\section*{Leakage-limited retention time of a ferroelectric gate stack}

\textbf{Statement.} A ferroelectric layer (thickness $d_f$, relative permittivity $\varepsilon_f$, conductivity $s_f$) lies on a dielectric layer ($d_i$, $\varepsilon_i$, $s_i$). The gate electrode on the ferroelectric and the channel under the dielectric are held at the same potential. If the polarisation $P$ stays fixed, the depolarisation field and the charge induced in the channel both decay as $e^{-t/\tau}$ with
\begin{equation}
\tau=\frac{\varepsilon_0(\varepsilon_f d_i+\varepsilon_i d_f)}{s_f d_i+s_i d_f}.
\label{eq:tau}
\end{equation}
The gate signal is thus lost by leakage while the polarisation remains.

\textbf{Conventions and premises.} The $x$ axis points from the gate to the channel, and fields, currents and $P$ are counted positive along it. The layers are plane, uniform and wide enough for edge fields to be left out. The permittivity $\varepsilon_f$ describes the linear response of the ferroelectric, and $P$ is the remaining, switchable part, uniform and constant in time. Both layers conduct by Ohm's law, $J=sE$, with $s_f>0$ and $s_i\ge 0$. The channel is treated as a conducting plane, and there is no contact potential difference between it and the gate. At $t=0$ there is no free charge inside the layers. Free charge per area at the interface between the layers is called $\sigma$. The gate signal is the free charge per area in the channel plane, $q_C$.

With the capacitances and conductances per area
\begin{equation}
c_f=\frac{\varepsilon_0\varepsilon_f}{d_f},\quad
c_i=\frac{\varepsilon_0\varepsilon_i}{d_i},\quad
g_f=\frac{s_f}{d_f},\quad
g_i=\frac{s_i}{d_i},
\label{eq:cg}
\end{equation}
the result takes the short form $\tau=(c_f+c_i)/(g_f+g_i)$. Multiplying numerator and denominator by $d_f d_i$ returns (\ref{eq:tau}).

\subsection*{Problem 1: the fields at a given interface charge}

Show that the fields are uniform in each layer and that the potential $\varphi$ of the interface, measured from the two short-circuited planes, is
\begin{equation}
\varphi=\frac{P+\sigma}{c_f+c_i},\qquad
E_f=-\frac{\varphi}{d_f},\qquad
E_i=\frac{\varphi}{d_i}.
\label{eq:phi}
\end{equation}

\textbf{Solution.} Inside a layer of permittivity $\varepsilon$ and conductivity $s$, Gauss's law for uniform $P$ reads $\varepsilon_0\varepsilon\,\partial E/\partial x=\rho$, where $\rho$ is the free charge density. Charge conservation then gives
\begin{equation}
\frac{\partial\rho}{\partial t}=-s\frac{\partial E}{\partial x}=-\frac{s}{\varepsilon_0\varepsilon}\,\rho .
\end{equation}
Since $\rho$ starts at zero, it stays zero, and $E$ is uniform in each layer.

The potential falls along a positive field. From the gate at potential zero to the interface this means $E_f d_f=-\varphi$, and from the interface to the channel $E_i d_i=\varphi$. The two voltages add to zero, as the short circuit demands.

The displacements are $D_f=\varepsilon_0\varepsilon_f E_f+P$ and $D_i=\varepsilon_0\varepsilon_i E_i$. Gauss's law at the interface gives
\begin{equation}
\sigma=D_i-D_f=c_i\varphi+c_f\varphi-P,
\end{equation}
which is solved by (\ref{eq:phi}). Written with the layer data, the field in the ferroelectric is
\begin{equation}
E_f=-\frac{(P+\sigma)\,d_i}{\varepsilon_0(\varepsilon_f d_i+\varepsilon_i d_f)} .
\label{eq:Ef}
\end{equation}
For $\sigma=0$ it points against $P$, which makes it a depolarisation field.

\subsection*{Problem 2: the rate at which the interface charges}

Show that
\begin{equation}
\frac{d\sigma}{dt}=-\frac{P+\sigma}{\tau},\qquad
\tau=\frac{c_f+c_i}{g_f+g_i}.
\label{eq:rate}
\end{equation}

\textbf{Solution.} The ferroelectric delivers the conduction current density $s_fE_f$ to the interface, and the dielectric carries away $s_iE_i$. Conservation of free charge and (\ref{eq:phi}) give
\begin{equation}
\frac{d\sigma}{dt}=s_fE_f-s_iE_i=-(g_f+g_i)\,\varphi .
\end{equation}
Both terms carry the same sign: for $\varphi>0$ the interface loses positive charge to the gate through the ferroelectric and to the channel through the dielectric. The two leakage paths therefore act in parallel. Inserting $\varphi=(P+\sigma)/(c_f+c_i)$ yields (\ref{eq:rate}).

\subsection*{Problem 3: decay of field and gate signal at fixed polarisation}

Let $\sigma(0)=\sigma_0$. Show that $E_f$, $E_i$ and $q_C$ all decay as $e^{-t/\tau}$, and find where the free charge sits at the end.

\textbf{Solution.} Because $P$ is constant, (\ref{eq:rate}) is a linear equation for the sum $P+\sigma$, with the solution
\begin{equation}
P+\sigma(t)=(P+\sigma_0)\,e^{-t/\tau}.
\label{eq:sigma}
\end{equation}
By (\ref{eq:phi}) both fields are proportional to this sum and share its decay. The channel plane ends the displacement of the dielectric, so its free charge is
\begin{equation}
q_C=-D_i=-c_i\varphi=-\frac{c_i}{c_f+c_i}\,(P+\sigma_0)\,e^{-t/\tau}.
\label{eq:signal}
\end{equation}
For $\sigma_0=0$ and $P$ pointing to the channel, $q_C$ is negative: the polarisation attracts electrons.

The gate electrode carries $q_G=D_f=P-c_f\varphi$. At every time $q_G+\sigma+q_C=0$, so the stack as a whole is neutral. For $t\to\infty$ the potential $\varphi$ vanishes and
\begin{equation}
q_G\to P,\qquad \sigma\to -P,\qquad q_C\to 0 .
\end{equation}
The bound charge of the ferroelectric is then compensated at its own two faces. The polarisation is intact, but the channel no longer responds to it.

\subsection*{Problem 4: which layer sets the time}

Let $\tau_f=\varepsilon_0\varepsilon_f/s_f$ and, for $s_i>0$, $\tau_i=\varepsilon_0\varepsilon_i/s_i$ be the relaxation times of the two materials. Show that $\tau$ lies between them or equals both. Find $\tau$ for an insulating dielectric, and find how $\tau$ changes with the dielectric thickness.

\textbf{Solution.} From (\ref{eq:cg}), $c_f=g_f\tau_f$ and $c_i=g_i\tau_i$. Hence
\begin{equation}
\tau=\frac{g_f\,\tau_f+g_i\,\tau_i}{g_f+g_i},
\label{eq:mean}
\end{equation}
a mean with positive weights that add to one. It lies between $\tau_f$ and $\tau_i$ if they differ and equals both if they agree.

For $s_i=0$ the interface discharges through the ferroelectric, but it has to discharge both capacitances:
\begin{equation}
\tau_0=\frac{c_f+c_i}{g_f}=\tau_f\left(1+\frac{\varepsilon_i d_f}{\varepsilon_f d_i}\right).
\label{eq:leaky}
\end{equation}
This is longer than $\tau_f$. With a conducting dielectric, $\tau_0/\tau=1+g_i/g_f$, so $\tau_0$ exceeds $\tau$ by the fraction $g_i/g_f$ of $\tau$.

Differentiating (\ref{eq:tau}) with respect to $d_i$ gives
\begin{equation}
\frac{\partial\tau}{\partial d_i}=\frac{\varepsilon_0 d_f\,(\varepsilon_f s_i-\varepsilon_i s_f)}{(s_f d_i+s_i d_f)^2}.
\label{eq:slope}
\end{equation}
The slope is negative when $\varepsilon_i s_f>\varepsilon_f s_i$, that is, when the ferroelectric relaxes faster than the dielectric. In this case a thinner dielectric lengthens $\tau$. It also raises the initial signal, because $c_i/(c_f+c_i)$ in (\ref{eq:signal}) grows with $c_i$.

\subsection*{Problem 5: retention time and permitted leakage}

The state can be read as long as the signal is at least a fraction $\theta$ of its initial value, with $0<\theta<1$. Find the retention time $t_\theta$ and the largest $s_f$ that permits a required time $t_r$.

\textbf{Solution.} Setting $e^{-t_\theta/\tau}=\theta$ gives
\begin{equation}
t_\theta=\tau\ln\frac{1}{\theta}.
\label{eq:ret}
\end{equation}
The condition $t_\theta\ge t_r$ is, with (\ref{eq:tau}),
\begin{equation}
s_f d_i+s_i d_f\le\frac{\varepsilon_0(\varepsilon_f d_i+\varepsilon_i d_f)}{t_r}\ln\frac1\theta .
\end{equation}
Solved for the ferroelectric conductivity, it reads $s_f\le s_{\max}$ with
\begin{equation}
s_{\max}=\frac{\varepsilon_0}{t_r}\left(\varepsilon_f+\varepsilon_i\frac{d_f}{d_i}\right)\ln\frac1\theta-s_i\frac{d_f}{d_i}.
\label{eq:smax}
\end{equation}
If the right-hand side is negative, leakage through the dielectric alone breaks the requirement, and no reduction of $s_f$ can restore it.

\subsection*{Problem 6: Pb(Zr,Ti)O$_3$ on Al$_2$O$_3$}

A model stack has 200 nm of Pb(Zr,Ti)O$_3$ on 10 nm of corundum Al$_2$O$_3$ with its $c$ axis along the field. The static relative permittivity of corundum along $c$ is 11.614 (compiled value, Stokey 2021). For the ferroelectric, assume $\varepsilon_f=$ 300, a fixed polarisation of 0.02 C/m$^2$ towards the channel and a conductivity of 10⁻¹² S/m. For the dielectric, assume a conductivity of 10⁻¹⁹ S/m. The interface is free of charge at $t=0$, and reading needs a fraction $\theta=$ 0.5 of the initial signal. Find the initial fields and signal, the retention time, and the ferroelectric conductivity permitted for a retention of 10⁸ s.

\textbf{Solution.} \emph{Initial state.} Equation (\ref{eq:phi}) with $\sigma=0$ gives an interface potential of 0.849 V. The depolarisation field has the magnitude 0.00424 V/nm, and the field in the dielectric is 0.0849 V/nm. By (\ref{eq:signal}) the channel holds a negative charge of magnitude 0.00873 C/m$^2$, which is 43.6 \% of the polarisation.

\emph{Decay.} The relaxation time of the ferroelectric material is $\tau_f=$ 2660 s. The conductance ratio $g_i/g_f$ is 2.0 × 10⁻⁶, so by Problem 4 the leaky-ferroelectric form (\ref{eq:leaky}) exceeds $\tau$ by this fraction. Equation (\ref{eq:tau}) gives
\begin{equation}
\tau=\frac{\varepsilon_0(\varepsilon_f d_i+\varepsilon_i d_f)}{s_f d_i+s_i d_f},
\end{equation}
with the value 4710 s. This is 1.77 times $\tau_f$, because the interface must also discharge the capacitance of the dielectric.

\emph{Retention.} From (\ref{eq:ret}), $t_\theta=$ 3270 s. At this time the interface has collected a negative charge of magnitude 0.0100 C/m$^2$, while the polarisation still has its initial value.

\emph{Permitted leakage.} For the required time, (\ref{eq:smax}) gives $s_{\max}=$ 3.07 × 10⁻¹⁷ S/m. The assumed ferroelectric conductivity is larger than this by the factor 3.26 × 10⁴. At the limit, the dielectric supplies 6.1 \% of the total conductance $g_f+g_i$, although its share is below one thousandth in the original stack.

Solving $t_\theta\ge t_r$ for the ferroelectric conductivity, the step that leads to (\ref{eq:smax}), is illustrated by a plot of $t_\theta$ against $s_f$ for $d_f=$ 200 nm, $d_i=$ 10 nm, $\varepsilon_f=$ 300, $\varepsilon_i=$ 11.614, $s_i=$ 10⁻¹⁹ S/m and $\theta=$ 0.5, together with the form for $s_i=0$. The full curve meets the required time of 10⁸ s at $s_{\max}$. At high $s_f$ the two curves coincide, while at low $s_f$ leakage through the dielectric makes the full curve level off and the form for $s_i=0$ keeps rising.

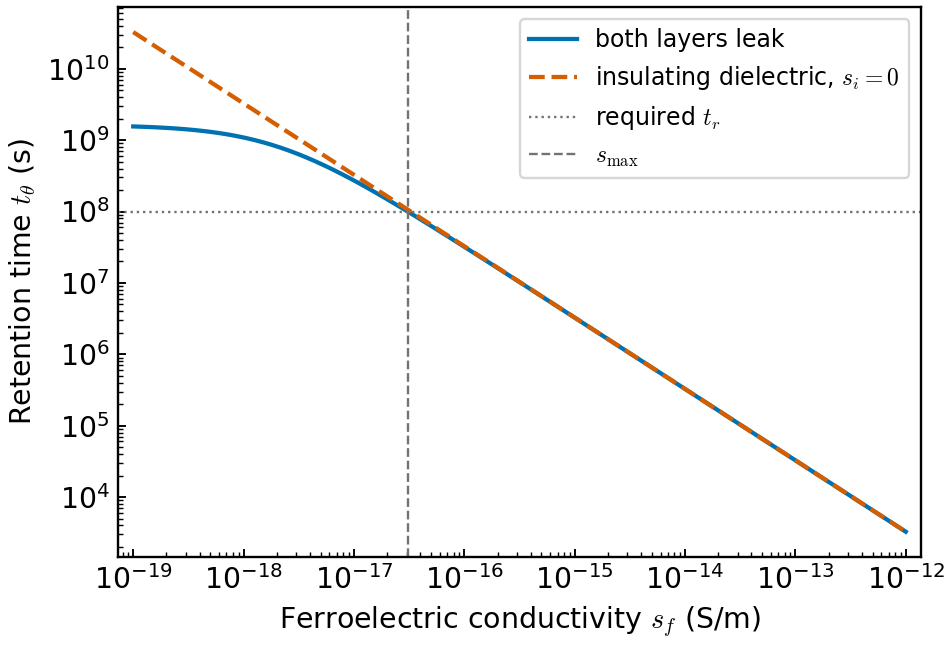

These times and conductivities belong to the model stack, since they rest on the assumed parameters. Within it, retention of polarisation does not ensure retention of the gate signal: the signal ends when leakage has placed the compensating charge at the interface.